# Scaling theorem for homogeneous potentials: the sign of the degree

**The attempt in lines (W1) to (W4) below is wrong.** It predicts that a Coulomb crystal melts when compressed at constant temperature. The conventions that precede it, with equations (1) and (2), are sound and serve the mended derivation too.

## Conventions

**At "a system of particles".** Take $N$ classical particles at temperature $T$ in a cube of side $L$, with $V=L^3$, $n=N/V$ and $\beta=1/kT$. The pair potential is $u(r)=\varepsilon(\sigma/r)^s$ with $\varepsilon>0$. The total potential energy is $\Phi$, its canonical mean is $U$, and the mean kinetic energy is $E_{\rm kin}=\tfrac32NkT$. The thermodynamic limit and a melting transition are assumed to exist.

**At "the exponent".** Two cases are treated. For $s>3$ the integral of $u(r)r^2$ converges at large $r$, and the particles are taken alone. For $s=1$ it diverges, and ions of charge $Ze$ are placed in a uniform neutralising background. This is the one-component plasma, with

$$\varepsilon\sigma=q^2\equiv\frac{(Ze)^2}{4\pi\epsilon_0}.$$

The background stretches with the box at fixed total charge. Its electrostatic energy belongs to $\Phi$, and it has no other energy.

**At "differentiate with respect to volume".** The substitution $\mathbf r_i=L\mathbf x_i$ moves the volume out of the integration limits. With $F_{\rm id}$ the ideal-gas free energy and each $\mathbf x_i$ in the unit cube,

$$F=F_{\rm id}-kT\ln Q,\qquad Q=\int \exp(-\beta\Phi)\,\prod_i d^3x_i. \tag{1}$$

Since $P=-\partial F/\partial V$ and $\partial L/\partial V=\tfrac13(L/V)$,

$$PV=\frac13\left(2E_{\rm kin}-\left\langle L\frac{\partial\Phi}{\partial L}\right\rangle\right), \tag{2}$$

where the derivative is taken at fixed $\mathbf x_i$.

## The wrong attempt

**At "the potential is homogeneous" (wrong).** The exponent in the pair law is $s$, so the attempt takes the degree of homogeneity to be $s$ and writes

$$\Phi=\varepsilon\,(L/\sigma)^{s}\,W(\mathbf x_1,\dots,\mathbf x_N), \tag{W1}$$

with $W$ dimensionless and free of $L$, $\sigma$ and $\varepsilon$. Then $L\,\partial\Phi/\partial L=s\Phi$, and (2) gives

$$PV=\tfrac13(2E_{\rm kin}-sU). \tag{W2}$$

**At "a single variable" (wrong).** At fixed $N$, the integral $Q$ now depends on $\beta\varepsilon(L/\sigma)^s=N^{s/3}y^{-s/3}$, where

$$y=n\sigma^3\,(kT/\varepsilon)^{3/s}. \tag{W3}$$

Melting occurs at a fixed value of $y$, and $P/nkT$ is a function of $y$. Along the melting line, therefore,

$$n\propto T^{-3/s},\qquad P\propto T^{1-3/s}. \tag{W4}$$

For the plasma, the wrong answer is a melting temperature $T_m\propto n^{-1/3}$ and a pressure $P\propto T^{-2}$.

## The symptom

**At "the parameters of the potential".** The potential contains $\varepsilon$ and $\sigma$ through the product $\varepsilon\sigma^s$. The replacement $\sigma\to b\sigma$, $\varepsilon\to b^{-s}\varepsilon$ leaves the Hamiltonian unchanged for any $b>0$, so it must leave the melting line unchanged. Yet it sends

$$y\to b^3\,b^3\,y=b^6y.$$

In the plasma any length can serve as $\sigma$, provided $\varepsilon=q^2/\sigma$. According to (W3), doubling that arbitrary length divides the melting density at a given temperature by 64. A prediction that changes with the notation is false.

**At "repulsion".** A second check uses $s>3$. Every pair repels, so each pair term $-r\,u'(r)=s\,u(r)$ in the Clausius virial theorem is positive, and $P>nkT$. Line (W2), with $U>0$, gives $P<nkT$.

## The faulty line

**At (W1).** The degree $d$ is defined by $u(\lambda r)=\lambda^d u(r)$. The distance stands in the denominator, so

$$u(\lambda r)=\lambda^{-s}u(r),\qquad d=-s.$$

Doubling all lengths halves a Coulomb energy, whereas (W1) doubles it. Line (W1) describes the rising potential $\varepsilon(r/\sigma)^s$. The later lines all follow from it through one free energy, so a check of Maxwell relations cannot expose the fault.

## The mended derivation

**At "scale the coordinates".** The correct first line is

$$\Phi=\varepsilon\,(\sigma/L)^s\,W. \tag{3}$$

Without a background, $W=\sum_{i<j}|\mathbf x_i-\mathbf x_j|^{-s}$. In the plasma, a background element carries the charge $-Ze\,(N/L^3)\,d^3r=-ZeN\,d^3\xi$, with $\mathbf r=L\boldsymbol\xi$. This charge is independent of $L$, and each inverse distance supplies one factor $1/L$. Thus (3) holds with $s=1$ and

$$W=\sum_{i<j}\frac1{|\mathbf x_i-\mathbf x_j|}-N\sum_i\int\frac{d^3\xi}{|\mathbf x_i-\boldsymbol\xi|}+\frac{N^2}{2}\iint\frac{d^3\xi\,d^3\xi'}{|\boldsymbol\xi-\boldsymbol\xi'|}.$$

In both cases $L\,\partial\Phi/\partial L=-s\Phi$, and (2) becomes

$$\boxed{PV=\tfrac13(2E_{\rm kin}+sU).} \tag{4}$$

**At "a single variable".** Now $Q$ depends on $\beta\varepsilon(\sigma/L)^s=N^{-s/3}z^{s/3}$. In the thermodynamic limit the excess free energy is therefore

$$\boxed{\frac{F-F_{\rm id}}{NkT}=f(z),\qquad z=n\sigma^3\left(\frac{\varepsilon}{kT}\right)^{3/s}.} \tag{5}$$

The variable $z=n(\varepsilon\sigma^s/kT)^{3/s}$ contains the product $\varepsilon\sigma^s$, which removes the first symptom. Differentiating with respect to $n$ and $\beta$ gives

$$\frac{P}{nkT}=1+zf',\qquad \frac{U}{NkT}=\frac3s\,zf'.$$

Eliminating $zf'$ returns (4). For $U>0$ it gives $P>nkT$, which removes the second symptom.

**At "hence the melting line", for $s>3$.** Fluid and crystal each have their own branch of $f$, and they coexist at equal pressure and chemical potential $\mu$. With $\Lambda$ the thermal wavelength, $\mu/kT=\ln(n\Lambda^3)+f+zf'$. At a common temperature, the two quantities

$$z(1+zf')\qquad\text{and}\qquad \ln z+f+zf'$$

must each agree between the phases. Neither condition contains $T$, so an isolated solution fixes one constant value of $z$ for each phase. Solving (5) for $n$ then gives

$$n\propto T^{3/s},\qquad P=z(1+zf')\,\frac{\varepsilon}{\sigma^3}\left(\frac{kT}{\varepsilon}\right)^{1+3/s}\propto T^{1+3/s}. \tag{6}$$

**At "hence the melting line", for the plasma.** Define the ion-sphere radius $a$ and the coupling $\Gamma$ by

$$a=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad \Gamma=\frac{q^2}{a\,kT},\qquad\text{so that}\qquad z=\frac{3\Gamma^3}{4\pi}.$$

The background is held uniform and each phase is neutral, so both phases have the same density. Melting is then the crossing of the two branches of $f$, at a fixed coupling $\Gamma_m$:

$$kT_m=\frac{q^2}{a\,\Gamma_m}\propto n^{1/3}. \tag{7}$$

This condition does not equate the two pressures. Each of them obeys (6) separately, with $P\propto T^4$.

## The size of the error for carbon ions

**At "the energy of the plasma".** For $U$, assume the ion-sphere model: each ion moves inside its own sphere of background, of radius $a$ and charge $-Ze$, and the spheres do not interact. By Gauss's law, an ion at distance $\rho a$ from the centre has the energy $-(q^2/2a)(3-\rho^2)$. The sphere's self-energy is $3q^2/5a$. Their sum,

$$\frac{q^2}{a}\left(-\frac9{10}+\frac{\rho^2}{2}\right),$$

has degree $-1$, as (3) requires. Up to an additive constant,

$$f=-\frac{9\Gamma}{10}-\ln J,\qquad J=\int_0^1\rho^2\exp(-\Gamma\rho^2/2)\,d\rho. \tag{8}$$

Because $\Gamma\propto\beta$, we have $U/NkT=\Gamma\,df/d\Gamma$. One integration by parts gives

$$\frac{U}{NkT}=-\frac{9\Gamma}{10}+\frac32-\frac12\,\frac{\exp(-\Gamma/2)}{J}. \tag{9}$$

**At "insert numbers".** Take classical carbon nuclei with $Z$ = 6, at $n$ = 1.0 × 10²⁸ cm⁻³ and $T$ = 2.0 × 10⁶ K. Then $a$ = 2.88 pm, $\Gamma$ = 104.5 and $nkT$ = 2.76 × 10¹⁷ Pa. The model energy (9) is $U/NkT$ = −92.5, and this value is inserted in both (W2) and (4).

For melting, assume $\Gamma_m$ = 175, with the crystal stable below $T_m$. Equation (7) gives $T_m$ = 1.19 × 10⁶ K. The wrong line (W4) is made to pass through this same point, which fixes its undetermined constant.

| Model quantity | Wrong attempt | Mended |
|---|---|---|
| $P/nkT$ | 31.8 | −29.8 |
| $P$ in Pa | 8.79 × 10¹⁸ | −8.24 × 10¹⁸ |
| $T_m$ at density $8n$, in K | 5.97 × 10⁵ | 2.39 × 10⁶ |
| Phase at density $8n$ and the given $T$ | fluid | crystal |
| Factor in $P$ when $T_m$ doubles | 1/4 | 16 |

**At "the pressure is negative".** The pressure includes the electrostatic part due to the background, and the term $-9q^2/10a$ in the energy falls under compression. Differentiating (8) numerically with respect to volume, with $\Gamma\propto V^{-1/3}$ and without using (4), gives $P/nkT$ = −29.8. This confirms the negative entry.

**At "how far off".** The attempt overstates the pressure by $-\tfrac23(U/V)$ = 1.70 × 10¹⁹ Pa, which here reverses its sign. After an eightfold compression it puts the melting temperature too low by a factor of 4. It therefore predicts a fluid where the coupling has risen to 209, above $\Gamma_m$, and the model plasma is a crystal.

The density, in units of $n$ = 1.0 × 10²⁸ cm⁻³, is varied in the plot of the two melting lines for $Z$ = 6 and $\Gamma_m$ = 175, with the crystal stable below each line. On logarithmic axes they have the opposite slopes $+1/3$ and $-1/3$ and meet at density $n$, where the wrong line was fitted. Under compression at $T$ = 2.0 × 10⁶ K the mended line rises through the given temperature at 4.7 times the density $n$, where the plasma freezes, while the wrong line falls ever further below it.

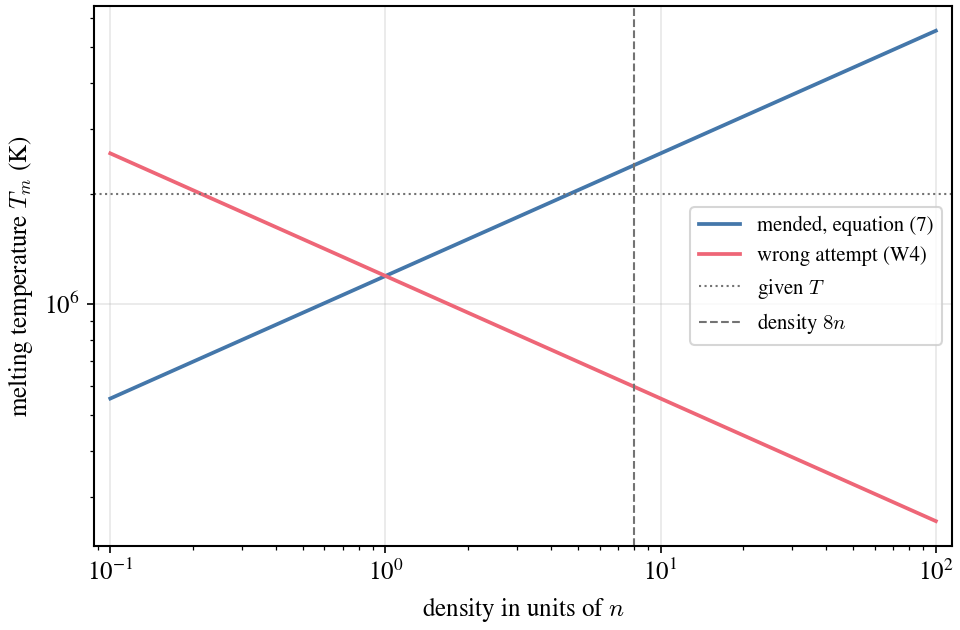

